# Quadrupole splitting of a symmetric top

## Statement

A rigid symmetric top has the rotational energies $hBJ(J+1)+h(A-B)K^2$, where $A$ and $B$ are the rotational constants in frequency units and $K$ is the projection of the angular momentum $\mathbf J$ on the symmetry axis. Angular momenta are measured in units of $\hbar$. The premises are:

- One nucleus, of spin $I\ge1$, lies on the symmetry axis, which is at least threefold.
- Its quadrupole moment is defined by $eQ=\langle\int\rho\,(3z^2-r^2)\,d^3r\rangle$ in the state $M_I=I$, where $\rho$ is the nuclear charge density and $e>0$.
- The charges outside the nucleus produce a potential $V$ with $\nabla^2V=0$ at the nucleus. The second derivative of $V$ along the symmetry axis is $q$.
- There are no external fields and no other hyperfine couplings, and $|eQq|\ll hB$. The coupling is treated to first order.

A level with $J\ge1$ then splits into components labelled by the total angular momentum $\mathbf F=\mathbf J+\mathbf I$, with $F=|J-I|,\dots,J+I$. Their shifts are

$$E_Q=eQq\left[\frac{3|K|^2}{J(J+1)}-1\right]Y(J,I,F),\tag{1}$$

where Casimir's function is

$$Y(J,I,F)=\frac{\tfrac34C(C+1)-I(I+1)J(J+1)}{2I(2I-1)(2J-1)(2J+3)},\qquad C=F(F+1)-I(I+1)-J(J+1).\tag{2}$$

A level with $J=0$ is not shifted. At fixed $J$ the pattern inverts where $3|K|^2$ crosses $J(J+1)$. At equality, as for $J=3$, $|K|=2$, the first-order splitting vanishes.

Problems 1 to 4 prove these statements, and Problems 5 and 6 apply them to a model of CF₃Cl. Throughout, the bracket in (1) is written

$$f_{JK}=\frac{3|K|^2}{J(J+1)}-1 .$$

## Problem 1. The coupling operator

Let $\mathbf n$ be the unit vector along the symmetry axis. Show that the quadrupole energy is represented by

$$H_Q=\frac{eQq}{4I(2I-1)}\left[3(\mathbf I\cdot\mathbf n)^2-I(I+1)\right],\tag{3}$$

and that it conserves $K$.

**Solution.** Expand $V$ about the centre of the nucleus in space-fixed coordinates $x_i$, and write $V_{ij}=\partial^2V/\partial x_i\partial x_j$. The quadratic term contributes $\tfrac12\sum_{ij}V_{ij}\int\rho\,x_ix_j\,d^3r$ to the energy. Since $V_{ij}$ is traceless, this equals

$$H_Q=\frac16\sum_{ij}Q_{ij}V_{ij},\qquad Q_{ij}=\int\rho\,(3x_ix_j-r^2\delta_{ij})\,d^3r.\tag{4}$$

For an angular momentum $\mathbf L$ with quantum number $L$, define

$$T_{ij}(\mathbf L)=\tfrac32(L_iL_j+L_jL_i)-\delta_{ij}L(L+1).$$

By the Wigner–Eckart theorem, a symmetric traceless tensor operator is proportional to $T_{ij}(\mathbf L)$ within one multiplet of $\mathbf L$. In the state $M_L=L$ the component $T_{zz}$ has the value $3L^2-L(L+1)=L(2L-1)$. The definition of $Q$ therefore fixes the proportionality constant:

$$Q_{ij}=\frac{eQ}{I(2I-1)}\,T_{ij}(\mathbf I).\tag{5}$$

A second-rank tensor invariant under a threefold or higher rotation is isotropic in the plane perpendicular to the axis. The principal values of $V_{ij}$ are thus $q$ along $\mathbf n$ and, by tracelessness, $-q/2$ twice:

$$V_{ij}=\frac q2\,(3n_in_j-\delta_{ij}).\tag{6}$$

Insert (5) and (6) into (4). The term in $\delta_{ij}$ drops out because $T_{ij}$ is traceless, and $\sum_{ij}T_{ij}n_in_j=3(\mathbf I\cdot\mathbf n)^2-I(I+1)$. This gives (3).

Of the Euler angles $(\phi,\theta,\gamma)$, the first two fix $\mathbf n$ and the third measures rotation about it. The operator (3) does not contain $\gamma$, so it commutes with $-i\,\partial/\partial\gamma$, whose eigenvalue is $K$. The degenerate states $+K$ and $-K$ are therefore not mixed, and each $K$ can be treated separately.

## Problem 2. The field gradient averaged over the rotation

Let $M$ be the projection of $\mathbf J$ on the space-fixed $z$ axis. Show that the mean of $V_{zz}$ in the state $|J,K,M=J\rangle$ is

$$q_J=q\,\frac{3|K|^2-J(J+1)}{(J+1)(2J+3)}.\tag{7}$$

**Solution.** The wave function has the form $e^{iJ\phi}\,d(\theta)\,e^{iK\gamma}$ and is annihilated by the raising operator

$$J_+=e^{i\phi}\left(\frac{\partial}{\partial\theta}+i\cot\theta\,\frac{\partial}{\partial\phi}-\frac{i}{\sin\theta}\,\frac{\partial}{\partial\gamma}\right).$$

Hence

$$d'(\theta)=\frac{J\cos\theta-K}{\sin\theta}\,d(\theta),\qquad d(\theta)\propto\cos^{J+K}\frac\theta2\,\sin^{J-K}\frac\theta2 .$$

Put $u=\cos^2(\theta/2)$. The probability $d(\theta)^2\sin\theta\,d\theta$ becomes proportional to $u^{J+K}(1-u)^{J-K}\,du$ on $0\le u\le1$, and $\sin^2\theta=4u(1-u)$. Euler's beta integral, $\int_0^1u^a(1-u)^b\,du=a!\,b!/(a+b+1)!$, gives

$$\langle\sin^2\theta\rangle=\frac{4(J+K+1)(J-K+1)}{(2J+2)(2J+3)}=\frac{2\left[(J+1)^2-K^2\right]}{(J+1)(2J+3)}.$$

By (6), $V_{zz}=q\,(1-\tfrac32\sin^2\theta)$. Its mean is

$$q_J=q\,\frac{(J+1)(2J+3)-3(J+1)^2+3|K|^2}{(J+1)(2J+3)},$$

which reduces to (7). For $J=K=0$ the distribution of $\mathbf n$ is isotropic, all components of (6) average to zero, and there is no first-order shift. For $J\ge1$, equation (7) reads $q_J=q\,f_{JK}\,J/(2J+3)$.

## Problem 3. The hyperfine energies

Diagonalise $H_Q$ within a level of given $J\ge1$ and $K$, and obtain (1).

**Solution.** Within this level the Wigner–Eckart theorem gives $V_{ij}=q_J\,T_{ij}(\mathbf J)/[J(2J-1)]$, normalised in the same way as (5). Equation (4) becomes

$$H_Q=\frac{eQq_J}{6\,I(2I-1)\,J(2J-1)}\sum_{ij}T_{ij}(\mathbf I)\,T_{ij}(\mathbf J).\tag{8}$$

The components of $\mathbf I$ commute with those of $\mathbf J$. The commutation rules $[I_i,I_j]=i\sum_k\epsilon_{ijk}I_k$ and $\sum_{ij}\epsilon_{ijk}J_iJ_j=iJ_k$ give

$$\sum_{ij}I_iI_jJ_iJ_j=(\mathbf I\cdot\mathbf J)^2,\qquad \sum_{ij}I_jI_iJ_iJ_j=(\mathbf I\cdot\mathbf J)^2+\mathbf I\cdot\mathbf J .$$

The product of the two symmetrised parts of the tensors is $\tfrac92$ times the sum of these expressions. The three terms containing $\delta_{ij}$ contribute $(-3-3+3)\,I(I+1)J(J+1)$. Together,

$$\sum_{ij}T_{ij}(\mathbf I)\,T_{ij}(\mathbf J)=3\left[3(\mathbf I\cdot\mathbf J)^2+\tfrac32\,\mathbf I\cdot\mathbf J-I(I+1)J(J+1)\right].$$

Since $\mathbf F^2=\mathbf I^2+\mathbf J^2+2\,\mathbf I\cdot\mathbf J$, this operator is diagonal in states of definite $F$, where $\mathbf I\cdot\mathbf J=C/2$. Its first two terms in the bracket combine to $\tfrac34C(C+1)$, so

$$E_Q=eQq_J\,\frac{\tfrac34C(C+1)-I(I+1)J(J+1)}{2I(2I-1)\,J(2J-1)}.$$

Substituting $q_J=q\,f_{JK}\,J/(2J+3)$ cancels the factor $J$ and yields (1) with (2).

## Problem 4. Centre of gravity, inversion and collapse

Show that the splitting preserves the centre of gravity of a level and that the pattern inverts where $3|K|^2$ crosses $J(J+1)$. Find the two lowest $J\ge1$ at which equality can hold.

**Solution.** Over a spin multiplet the trace of $I_iI_j$ is $\tfrac13\delta_{ij}I(I+1)(2I+1)$, so each operator $T_{ij}(\mathbf I)$ has zero trace. The trace of (8) then vanishes too:

$$\sum_F(2F+1)\,E_Q=0 .$$

In (1), $Y$ carries the whole dependence on $F$, and $f_{JK}$ the whole dependence on $K$. Levels of one $J$ thus show scaled copies of a single pattern. The scale factor rises with $|K|$ from $-1$ at $K=0$ to $(2J-1)/(J+1)>0$ at $|K|=J$. It changes sign at $3|K|^2=J(J+1)$, and the order of the components on the energy scale is reversed on passing this point.

At equality $q_J=0$, so that $\langle\cos^2\theta\rangle=\tfrac13$ and the operator (8) vanishes on the whole level, whatever the value of $I$. The condition is equivalent to Pell's equation

$$(2J+1)^2-12|K|^2=1 .$$

For $|K|=1$ there is no integer solution, and $|K|=2$ gives $2J+1=7$, or $J=3$. By the theorem on Pell's equation, all positive solutions follow from this smallest one:

$$2J+1+|K|\sqrt{12}=\left(7+2\sqrt{12}\right)^m,\qquad m=1,2,\dots$$

The next, with $m=2$, is $J$ = 48, $|K|$ = 28.

## Problem 5. Casimir's function for spin 3/2

Reduce (2) to closed forms for $I=\tfrac32$ and evaluate them for $J=2$ and $J=3$.

**Solution.** For this spin,

$$Y=\frac{C(C+1)-5J(J+1)}{8(2J-1)(2J+3)}.$$

For $F=J+\tfrac32$ one finds $C=3J$, and the numerator factorises as $2J(2J-1)$. For the other three values of $F$, in descending order, the numerators are $-2(2J-1)(J+3)$, $-2(2J+3)(J-2)$ and $2(2J+3)(J+1)$. Cancelling common factors gives the table, whose last row requires $J\ge2$.

| $F$ | $C$ | $Y$ | $J=2$ | $J=3$ |
|---|---|---|---|---|
| $J+\tfrac32$ | $3J$ | $\dfrac{J}{4(2J+3)}$ | $\tfrac1{14}$ | $\tfrac1{12}$ |
| $J+\tfrac12$ | $J-3$ | $-\dfrac{J+3}{4(2J+3)}$ | $-\tfrac5{28}$ | $-\tfrac16$ |
| $J-\tfrac12$ | $-J-4$ | $-\dfrac{J-2}{4(2J-1)}$ | $0$ | $-\tfrac1{20}$ |
| $J-\tfrac32$ | $-3J-3$ | $\dfrac{J+1}{4(2J-1)}$ | $\tfrac14$ | $\tfrac15$ |

## Problem 6. A model of CF₃Cl

Model CF₃Cl as a rigid top with a threefold axis along the C–Cl bond and an electric dipole moment on that axis. The chlorine spin is assumed to be $I$ = 1.5, with no hyperfine coupling of the other nuclei. Take the assumed round parameters $B$ = 3300 MHz and $eQq/h$ = −80 MHz; the numbers below belong to this model.

(a) Find the shifts of all levels with $J=3$.

(b) Find the positions and relative strengths of the absorption lines $J=3\leftarrow2$ with $|K|=2$, taking the hyperfine states of the lower level as equally populated.

**Solution.** The ratio $|eQq|/hB$ is 0.0242, which meets the premise of weak coupling.

(a) Equation (1) and the last column of the table in Problem 5 give $E_Q/h$ in MHz:

| $\lvert K\rvert$ | $f_{3K}$ | $F=\tfrac32$ | $F=\tfrac52$ | $F=\tfrac72$ | $F=\tfrac92$ |
|---|---|---|---|---|---|
| 0 | $-1$ | 16.00 | -4.00 | -13.33 | 6.67 |
| 1 | $-\tfrac34$ | 12.00 | -3.00 | -10.00 | 5.00 |
| 2 | $0$ | 0 | 0 | 0 | 0 |
| 3 | $\tfrac54$ | -20.00 | 5.00 | 16.67 | -8.33 |

For $|K|=0$ and $1$ the energy increases in the order $F=\tfrac72,\tfrac52,\tfrac92,\tfrac32$. At $|K|=2$ the four components coincide, and at $|K|=3$ their order is reversed.

The four components draw together as $|K|$ grows, pass through zero at the same point and fan out again in the opposite order, because all share the factor $f_{3K}$. The curves in the figure are the shifts (1) for $J=3$, $I$ = 1.5 and $eQq/h$ = −80 MHz, with $|K|$ treated as continuous. Only the points at integer $|K|$ are levels of the molecule.

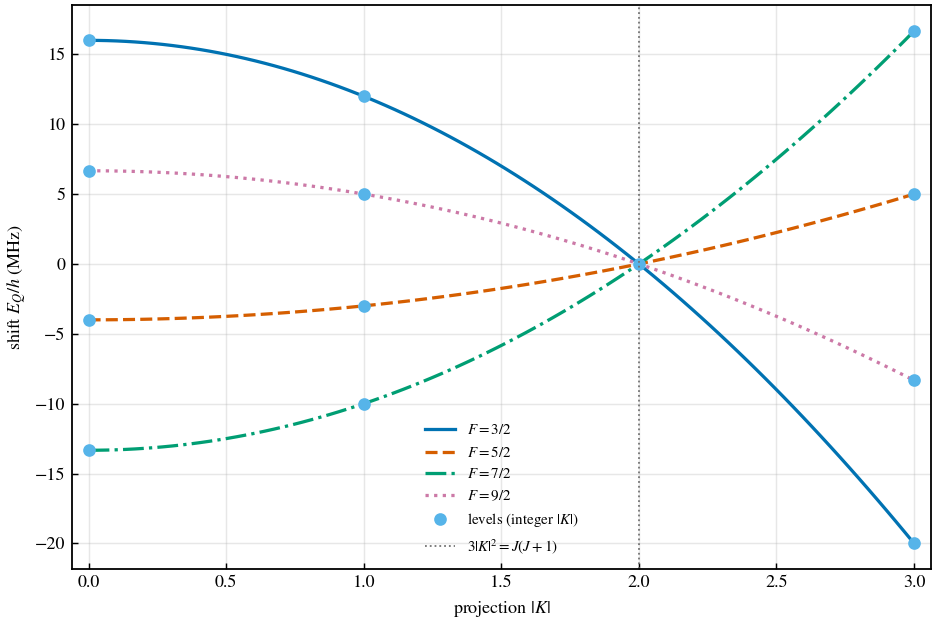

(b) For a dipole along the axis, the selection rules $\Delta K=0$ and $\Delta F=0,\pm1$ allow nine components $F'\leftarrow F$. Without hyperfine coupling they lie at $6B$ = 19.8 GHz. Since $f_{32}=0$ and $f_{22}=1$,

$$\nu=6B+\frac{eQq}{h}\left[f_{32}\,Y(3,\tfrac32,F')-f_{22}\,Y(2,\tfrac32,F)\right]=6B-\frac{eQq}{h}\,Y(2,\tfrac32,F).$$

The frequency is independent of $F'$, so the nine components merge into four lines.

Let $P$ project on the upper level and let $\mu_i$ be the space-fixed dipole components. The strength of a lower state, summed over final states and polarisations, is the expectation value of $\sum_i\mu_iP\mu_i$. This operator is a rotational scalar that does not act on the nuclear spin, so it is a multiple of the identity within the lower level. Each line therefore carries the fraction $(2F+1)/[(2I+1)(2J+1)]$ of the total strength, with $J=2$.

| Lower $F$ | $\nu-6B$ in MHz | Fraction of strength |
|---|---|---|
| $\tfrac12$ | 20.00 | 0.10 |
| $\tfrac32$ | 0 | 0.20 |
| $\tfrac52$ | -14.29 | 0.30 |
| $\tfrac72$ | 5.71 | 0.40 |

Because the upper level is unsplit to first order, the spectrum is the mirror image of the level pattern of $J=2$, $|K|=2$. The line from $F=\tfrac32$ marks $6B$. The outermost lines are separated by $\tfrac37|eQq|/h$ = 34.29 MHz, and the weakest line lies at the highest frequency because the assumed $eQq$ is negative.